# Finding the carrier offset and the Preston coefficient from removed depths

A rotary polisher turns a pad about the platen axis and a wafer about the carrier axis, a distance $e$ away. Removed depths at different wafer radii carry information on $e$ and on the Preston coefficient $K_P$. This page infers both from one set of readings and follows the reading errors into the answer.

## Problem

A wafer of 300 mm diameter carries a uniform blanket film. Each pass lasts $t$ = 60 s at a pressure $p$ = 20 kPa. The platen runs at 93 rpm and the carrier at 87 rpm, so they make $N_p$ = 93 and $|N_w|$ = 87 whole turns per pass. $N_w$ is positive when the carrier turns in the same sense as the platen.

- **Pass A:** same sense, $N_w>0$.
- **Pass B:** carrier reversed, $N_w<0$.

The removed depths below were made for this exercise and rounded to 1 nm. A dash means that no reading was taken.

| Radius on wafer (mm) | Pass A (nm) | Pass B (nm) |
|---|---|---|
| 0 | 316 | 316 |
| 70 | — | 362 |
| 140 | 316 | 529 |

Find $e$ and $K_P$, with bounds that follow from the rounding. What does pass A alone say about $e$?

**Premises.** The local removal rate is $K_P\,p\,v$ (Preston's law), with $v$ the sliding speed. $K_P$ and $p$ are uniform over the wafer and constant in time, and the same in both passes. The wafer stays on the pad, and both rotations are steady.

## Solution

### 1. Mean sliding speed

Let $\theta$ be the angle between the line from platen axis to carrier axis and the radius to a wafer point. Subtracting the wafer's velocity from the pad's at that point leaves a vector of length $\omega_p e$ and one of length $|\omega_p-\omega_w|\,r$. With

$$a=\omega_p e,\qquad b=|\omega_p-\omega_w|\,r,$$

the speed is $v=\sqrt{a^2+b^2+2ab\cos\theta}$. If $\omega_p-\omega_w$ is negative, the cosine changes sign, which leaves the mean over a turn unchanged.

The angle $\theta$ advances uniformly, and each pass holds whole wafer turns. Setting $\theta=2\varphi$ gives $v^2=(a+b)^2-4ab\sin^2\varphi$, hence

$$\bar v=\frac{2}{\pi}(a+b)\,E(k),\qquad k^2=\frac{4ab}{(a+b)^2},$$

where $E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\varphi}\,d\varphi$.

### 2. One ratio, one unknown

Write $x=b/a$ and $g(x)=\bar v/a$. Since $\omega t=2\pi N$,

$$x=\frac{|N_p-N_w|}{N_p}\,\frac{r}{e},\qquad g(x)=\frac{2}{\pi}(1+x)\,E(k),\qquad k^2=\frac{4x}{(1+x)^2}.$$

The depths at the centre and at radius $r$ are

$$D_0=2\pi N_p\,e\,K_P\,p,\qquad D_r=D_0\,g(x).$$

Their ratio $\rho=D_r/D_0=g(x)$ is free of $K_P$ and $p$. It fixes $x$ uniquely, as follows. $g(x)$ is the mean of $|1+xe^{i\theta}|$ over $\theta$, so it is convex in $x$. Its value at $x=0$ is 1, and by the triangle inequality it exceeds 1 for $x>0$. A convex function with these properties increases strictly for $x>0$.

### 3. Values from pass B

Here $|N_p-N_w|$ = 180. The centre and the outermost reading give $\rho$ = 1.674. Solving $g(x)=\rho$ numerically gives $x$ = 1.502. Then

$$e=\frac{|N_p-N_w|}{N_p}\,\frac{r}{x},\qquad K_P=\frac{D_0}{2\pi N_p\,e\,p}$$

yield

- $e$ = 180.4 mm,
- $K_P$ = 1.499 × 10⁻¹³ Pa⁻¹.

The sliding speed at the wafer centre is $a$ = 1.76 m/s.

The reading at 70 mm was not used. The inferred parameters predict 362.4 nm there, which differs from the reading by less than one rounding step.

### 4. How reading errors carry through

Differentiate $g$ with $dE/dk=(E-K)/k$, where $K(k)$ is the complete elliptic integral of the first kind. For $x\neq1$,

$$x\,g'(x)=\frac{1}{\pi}\left[(1+x)E(k)-(1-x)K(k)\right].$$

A small change in the ratio obeys $\delta\rho=g'\,\delta x$, and $e\propto 1/x$ at fixed $r$. Define the amplification factor

$$S=\frac{g}{x\,g'}=\frac{2(1+x)E}{(1+x)E-(1-x)K}.$$

To first order,

$$\frac{\delta e}{e}=S\left(\frac{\delta D_0}{D_0}-\frac{\delta D_r}{D_r}\right),$$

and, because $K_P\propto D_0/e$,

$$\frac{\delta K_P}{K_P}=(1-S)\frac{\delta D_0}{D_0}+S\,\frac{\delta D_r}{D_r}.$$

For pass B, $S$ = 1.27. Rounding shifts each reading by at most $h$ = 0.5 nm. Taking the least favourable signs, and using $S>1$,

$$\frac{|\delta e|}{e}\le S\left(\frac{h}{D_0}+\frac{h}{D_r}\right),\qquad
\frac{|\delta K_P|}{K_P}\le (S-1)\frac{h}{D_0}+S\,\frac{h}{D_r}.$$

The bounds are 0.32 % for $e$, or 0.58 mm, and 0.16 % for $K_P$.

The interval for $e$ also follows without linearising. As $g$ increases, the extreme offsets belong to the extreme ratios $(D_r\pm h)/(D_0\mp h)$. Solving at these two ratios gives $e$ from 179.8 to 180.9 mm.

Other errors follow from the same formulas:

- **Independent random errors** with standard deviations $\sigma_0$ and $\sigma_r$ add in quadrature: $\sigma_e/e=S\sqrt{(\sigma_0/D_0)^2+(\sigma_r/D_r)^2}$.
- **A common scale error** of the thickness gauge multiplies both depths by $1+\eta$. The ratio, and so $e$, stays put, while $K_P$ is multiplied by $1+\eta$.
- **A small error in the reading radius** gives $\delta e/e=\delta r/r$ and $\delta K_P/K_P=-\delta r/r$, because $\rho$ fixes $x$.

### 5. What pass A alone says

Here $|N_p-N_w|$ = 6. For small $x$, expand the speed before averaging:

$$\frac{v}{a}=1+x\cos\theta+\frac{x^2}{2}\sin^2\theta+\dots,\qquad g(x)=1+\frac{x^2}{4}+O(x^4).$$

The term in $x^3$ is absent because $g$ is even: replacing $x$ by $-x$ amounts to shifting $\theta$ by $\pi$. In terms of speeds, $\bar v\simeq a\left[1+b^2/(4a^2)\right]$ for $b\ll a$. It follows that $x\,g'\simeq x^2/2$ and

$$S\simeq\frac{2}{x^2}.$$

With the offset found from pass B, $x$ = 0.0501 at the outer radius and $S$ = 798. The predicted depth difference between that radius and the centre is 0.20 nm, less than one rounding step. This agrees with the two equal readings.

Step 4 introduced the amplification factor $S$, plotted here against $x$ together with its small-$x$ form $2/x^2$; the marked values of $x$ belong to the two passes at $r$ = 140 mm, with the offset found from pass B. $S$ falls steeply from 798 at pass A to 1.27 at pass B. The small-$x$ form follows it closely at pass A but drops below it beyond $x=1$.

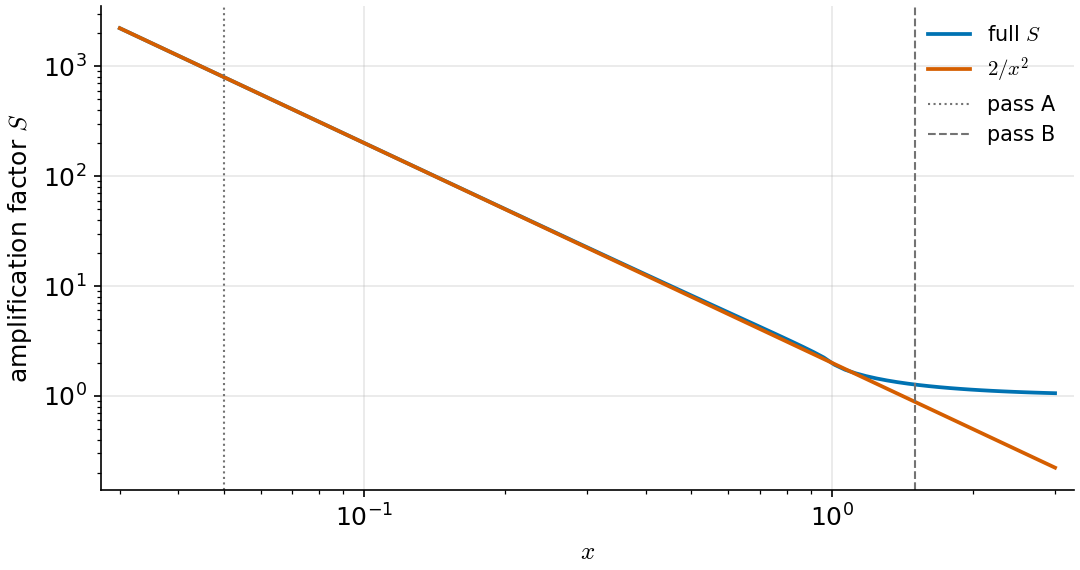

Without pass B, the rounding allows ratios up to $(D_r+h)/(D_0-h)$ = 1.0032. Since $g$ increases, this caps $x$ at 0.113 and gives $e\ge$ 80 mm. There is no upper bound from these readings: as $e$ grows with $K_P e$ held fixed, $g\to1$ and both predicted depths approach the same value. Pass A therefore fixes the product

$$K_P\,e=\frac{D_0}{2\pi N_p\,p}$$

to a relative error of $h/D_0$, but does not separate its factors. Reversing the carrier raises $x$ at the same radius by the factor $(N_p+|N_w|)/(N_p-|N_w|)$ = 30, and this separates them.

## Answer

$e$ = 180.4 ± 0.6 mm and $K_P$ = 1.499 × 10⁻¹³ Pa⁻¹ ± 0.16 %, where the ranges are first-order rounding bounds. Pass A alone gives a lower bound on $e$ and the product $K_P e$.